# How to read a plot of one relaxation rate against another

Some plots put a measured quantity on each axis and hide the variable that drives both. Here the hidden variable is the correlation time $\tau$, the time over which a tumbling molecule forgets its orientation. It runs along the yellow curve.

The system is a model: two protons 0.15 nm apart in a rigid molecule, isolated from other spins, in a field of 1 T. The rates come from perturbation theory for isotropic rotational diffusion.

**Know what each axis follows.** The pair has three triplet levels, with populations $p_+$, $p_0$ and $p_-$. The magnetization is proportional to $p_+-p_-$. The alignment is $Q=p_++p_--2p_0$, which can be non-zero in a pair with no magnetization at all, so its decay needs an experiment of its own.

Let $W_1$ be the rate of jumps between neighbouring levels and $W_2$ that of the double flip between the outer two. The double flip leaves $Q$ unchanged but counts twice for the magnetization:

$$\frac{1}{T_1}=W_1+2W_2,\qquad \text{rate of } Q=3W_1 .$$

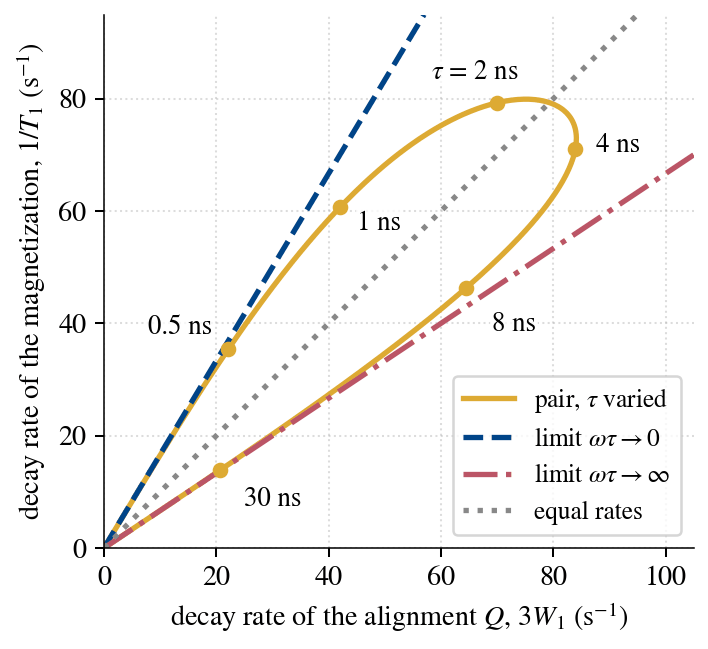

**Read directions first.** Draw a straight line from the origin to any point on the curve. Its slope is

$$\frac{1/T_1}{3W_1}=\frac13+\frac23\,\frac{W_2}{W_1}.$$

The strength of the coupling has cancelled, so direction reports only how the two kinds of jump compete. The blue dashed line has slope 5/3, hence $W_2=2W_1$. The dash-dotted line has slope 2/3, hence $W_2=W_1/2$.

This fourfold drop is a property of the motion's spectrum. Single jumps sample it at the Larmor frequency $\omega$, double flips at $2\omega$. Fast tumbling has a flat spectrum there; slow tumbling offers only a tail falling as $1/\omega^2$, which is four times weaker at twice the frequency.

**Then cut the curve with a horizontal line.** Suppose $T_1=25$ ms, so $1/T_1=40\ \mathrm{s^{-1}}$. The line at that height meets the loop twice, once between the 0.5 and 1 ns markers and once between 8 and 30 ns. $T_1$ alone cannot choose between them. Read the alignment rate at both crossings: the second is more than twice the first, so even a rough measurement of $Q$ settles the matter.

**Look at the turning points separately.** The top of the loop and its right-hand edge are different points. On the short arc between them, slower tumbling makes the magnetization decay more slowly and the alignment faster. The double flips, sampling the higher frequency, have already passed their best $\tau$, while the single jumps have not yet reached theirs.

**Use length to get a distance.** Find where the loop crosses the grey dotted line, away from the origin. Equal rates mean $W_1=W_2$, which in this model happens at $\omega\tau=1/\sqrt2$. With $\omega=2.675\times10^8$ rad/s, that is $\tau=2.64$ ns, and the crossing does lie between the 2 and 4 ns markers.

Now read the common rate $R$ there. The dipolar coupling constant $b$, in rad/s, follows from

$$b^2=\frac{5\sqrt2}{3}\,\omega R .$$

Your reading should give $b\approx2.2\times10^5$ rad/s. Since $b=(\mu_0/4\pi)\gamma^2\hbar/r^3$, with $\gamma$ the proton's gyromagnetic ratio, this returns $r\approx0.15$ nm, the distance put into the model. The reading can be quite coarse: $r$ varies as $R^{-1/6}$, so a 6% error in the rate shifts the distance by only about 1%.

The same reasoning tells you what another pair would look like. At the same field, changing $r$ enlarges or shrinks the whole loop about the origin without changing its shape. Direction therefore gives $\tau$, and length then gives $r$.

**Check where the method loses its grip.** Follow the curve towards the origin on either branch. It merges with a limiting line, and points with different $\tau$ come to share almost the same direction. At the 30 ns marker, a small error in either rate would already spoil a value of $\tau$ taken from the slope. There you need $r$ from elsewhere, and the length can then supply $\tau$. The two rates determine both unknowns best where the loop swings from one limiting line to the other, provided that the pair is isolated and a single correlation time describes its motion.